Dear colleague,

When you convert the $\omega$ signal of a Kelvin force measurement into a surface charge, you assume that $V_{ac}$ is small. Here is where that enters, what replaces it at next order, and how much it changes for lightly doped germanium near inversion.

**The model**

A plane metal electrode faces the semiconductor across a vacuum gap of fixed width $z$. $V$ is the metal's voltage relative to the semiconductor bulk, $V_{fb}$ its flat-band value, $\psi_s$ the surface potential relative to the bulk, and $Q_s$ the semiconductor charge per area. There are no surface states, and the carriers stay in equilibrium with the instantaneous voltage. Gauss's law gives the voltage balance and the attractive force per area,

$$V-V_{fb}=\psi_s-\frac{Q_s z}{\varepsilon_0},\qquad P=\frac{Q_s^2}{2\varepsilon_0}.$$

With $C_s=-dQ_s/d\psi_s$, differentiating the balance gives

$$\frac{dQ_s}{dV}=-C_{\rm eff},\qquad \frac1{C_{\rm eff}}=\frac{z}{\varepsilon_0}+\frac1{C_s},\qquad P'=-\frac{Q_sC_{\rm eff}}{\varepsilon_0},$$

where primes on $P$ and $C_{\rm eff}$ mean derivatives with respect to $V$.

**Where the assumption enters**

Let $V=V_0+V_{ac}\cos\omega t$. The usual result, $|P_\omega|=|Q_s|C_{\rm eff}V_{ac}/\varepsilon_0$, follows when $P(V)$ is replaced by its tangent at $V_0$. This holds both $Q_s$ and $C_{\rm eff}$ at their values at $V_0$.

Now keep the Taylor series to third order. The quadratic term contributes to the mean and to $2\omega$. The cubic term contributes at $\omega$, because $\cos^3\omega t=\tfrac34\cos\omega t+\tfrac14\cos3\omega t$. Hence

$$P_\omega=P'V_{ac}+\tfrac18P'''V_{ac}^3+\dots$$

Differentiating $P'$ twice more gives $P'''=(3C_{\rm eff}C_{\rm eff}'-Q_sC_{\rm eff}'')/\varepsilon_0$. Away from flat band, therefore,

$$P_\omega=-\frac{Q_sC_{\rm eff}V_{ac}}{\varepsilon_0}\,(1+\kappa),\qquad
\kappa=\frac{V_{ac}^2}{8}\left(\frac{C_{\rm eff}''}{C_{\rm eff}}-\frac{3C_{\rm eff}'}{Q_s}\right).$$

The first term in the bracket comes from the curvature of the capacitance. The second comes from charge and capacitance changing together.

**The germanium model**

Take p-type material at 300 K with relative permittivity 16.2 (compiled value, Ioffe Institute, 300 K). The bulk hole density $p_0=$ 10¹⁵ cm$^{-3}$, the intrinsic density $n_i=$ 2 × 10¹³ cm$^{-3}$, the gap $z=$ 10 nm and the amplitude $V_{ac}=$ 50 mV are assumed. The ionised net acceptor density is uniform and the carriers obey Boltzmann statistics.

Define $V_T=k_BT/q$, $u=\psi_s/V_T$, $r=n_i^2/p_0^2$ and $L=\sqrt{\varepsilon V_T/(qp_0)}$, with $\varepsilon$ the full permittivity of the semiconductor. One integration of Poisson's equation from the neutral bulk gives

$$Q_s=-\frac{\varepsilon V_T}{L}\,g(u),\qquad g=\operatorname{sgn}(u)\sqrt{2H},\qquad H=e^{-u}+u-1+r(e^u-u-1).$$

The voltage balance becomes $v\equiv(V-V_{fb})/V_T=u+\beta g$, with $\beta=\varepsilon z/(\varepsilon_0L)=$ 1.06. Write $g_1,g_2,g_3$ for the first three $u$-derivatives of $g$, and $m=1+\beta g_1$. Since $C_{\rm eff}=(\varepsilon/L)\,g_1/m$ and $d/dV=(V_Tm)^{-1}d/du$,

$$\kappa=\frac{V_{ac}^2}{8V_T^2}\left[\frac{g_3}{g_1m^3}-\frac{3\beta g_2^2}{g_1m^4}+\frac{3g_2}{g\,m^3}\right].$$

Choose the bias at which the surface electron density equals $p_0$. Then $re^{u_0}=1$, so $u_0=\ln(1/r)$, and the four quantities needed are

$$H=(1-r)u_0,\quad H_1=2(1-r),\quad H_2=1+r,\quad H_3=1-r,$$

where the subscripts again count $u$-derivatives. Differentiating $g^2=2H$ repeatedly yields

$$g_1=\frac{H_1}{g},\qquad g_2=\frac{H_2-g_1^2}{g},\qquad g_3=\frac{H_3-3g_1g_2}{g}.$$

This point lies at $\psi_s=$ 0.202 V and $V_0-V_{fb}=$ 0.311 V. A small change of bias appears there as band bending in the fraction $1/m=$ 0.650.

**How large it is**

The capacitance-curvature term contributes 2.72 % and the joint-change term 1.84 %, so

$$\kappa=\text{4.55}\ \%.$$

Both contributions are positive: in this model the tangent formula gives too small a signal, and a charge inferred from it with the correct $C_{\rm eff}$ comes out too large.

To check the truncation, keep every order. Integrating the Fourier integral by parts and substituting $x=V_{ac}\cos\omega t$ gives

$$P_\omega=\frac2\pi\int_{-V_{ac}}^{V_{ac}}P'(V_0+x)\sqrt{1-\frac{x^2}{V_{ac}^2}}\;dx.$$

With $P=(\varepsilon V_T/L)^2H/\varepsilon_0$, this becomes an integral over $u$ between the two turning points of the drive:

| Treatment | $P_\omega$ (Pa) |
|---|---|
| Tangent at $V_0$ | 168.7 |
| With the cubic correction | 176.3 |
| All orders in $V_{ac}$ | 176.0 |

The all-order excess over the tangent result is 4.35 %, which agrees with $\kappa$ to within a tenth of its value.

The drive carries the surface electron density from 0.263 $p_0$ to 3.11 $p_0$ in each cycle. Your signal therefore averages over the onset of inversion. Although $V_{ac}$ exceeds $V_T=$ 25.9 mV, the correction stays below a tenth, so $V_{ac}\ll V_T$ is not needed for that accuracy here. Because $\kappa\propto V_{ac}^2$, a leading correction of 1 % corresponds to an amplitude of 23.4 mV at the same bias and gap.

The plot below shows the excess of $P_\omega$ over the tangent result against the amplitude, to cubic order and to all orders, with $V_0-V_{fb}=$ 0.311 V, $z=$ 10 nm and $p_0=$ 10¹⁵ cm$^{-3}$ held fixed. The two curves are nearly indistinguishable up to $V_{ac}=V_T$; at larger amplitudes the all-order excess grows more slowly than $V_{ac}^2$, so $\kappa$ increasingly overestimates it.

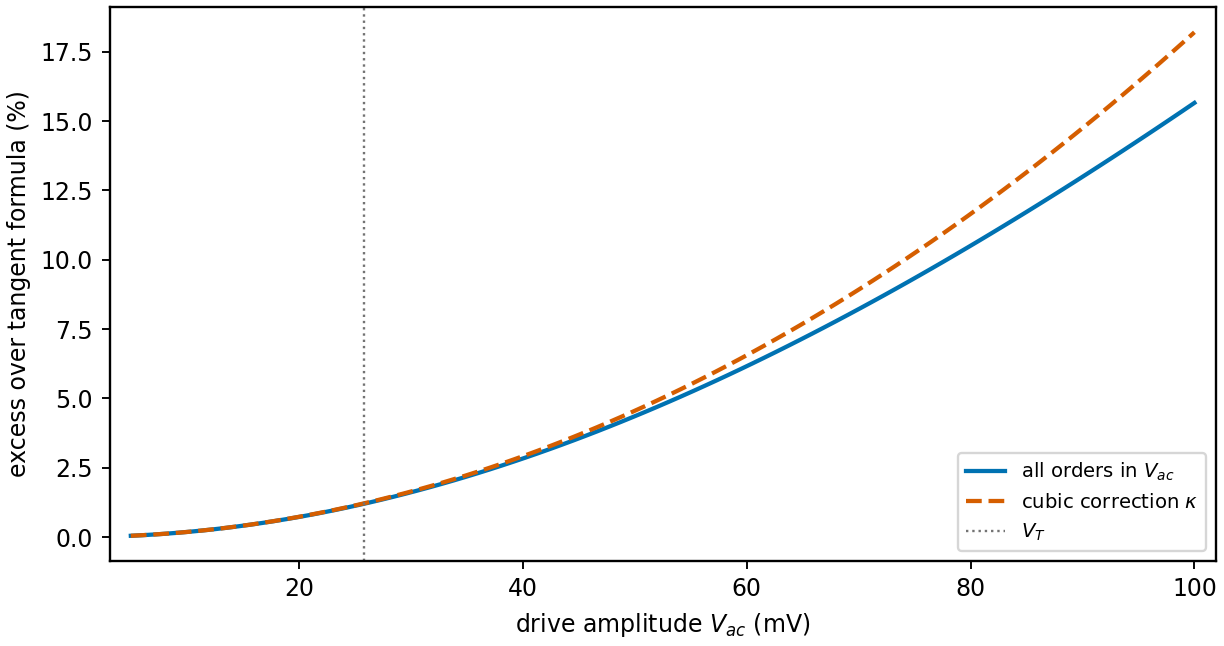

**What happens to the null**

At flat band $Q_s=0$, so the relative correction $\kappa$ cannot be used. The tangent formula puts the null there, with $C_s=\varepsilon/L_D$ and $L_D=L/\sqrt{1+r}$. The cubic term does not vanish at that point: $P'''=3C_{\rm eff}C_{\rm eff}'/\varepsilon_0$, while $P''=C_{\rm eff}^2/\varepsilon_0$. Setting $P''\,\delta V+P'''V_{ac}^2/8=0$ gives the leading displacement of the null,

$$\delta V=-\frac{3C_{\rm eff}'}{8C_{\rm eff}}V_{ac}^2.$$

Near $u=0$, $g=\sqrt{1+r}\,u-\dfrac{1-r}{6\sqrt{1+r}}\,u^2+\dots$, hence

$$\delta V=\frac{V_{ac}^2}{8V_T}\,\frac{1-r}{(1+r)\left(1+\beta\sqrt{1+r}\right)^2}.$$

For the same model and amplitude, $\delta V=$ 2.83 mV. The sign is positive because $C_{\rm eff}$ falls as this p-type surface moves from accumulation into depletion. A nulling measurement then reports $V_{fb}+\delta V$.

You can separate this shift from the flat-band voltage by recording the null at several amplitudes and extrapolating linearly in $V_{ac}^2$ to zero. Near inversion, extrapolate $P_\omega/V_{ac}$ in the same way at fixed $V_0$ and $z$: to this order the intercept is $P'$, the quantity that the small-signal formula describes.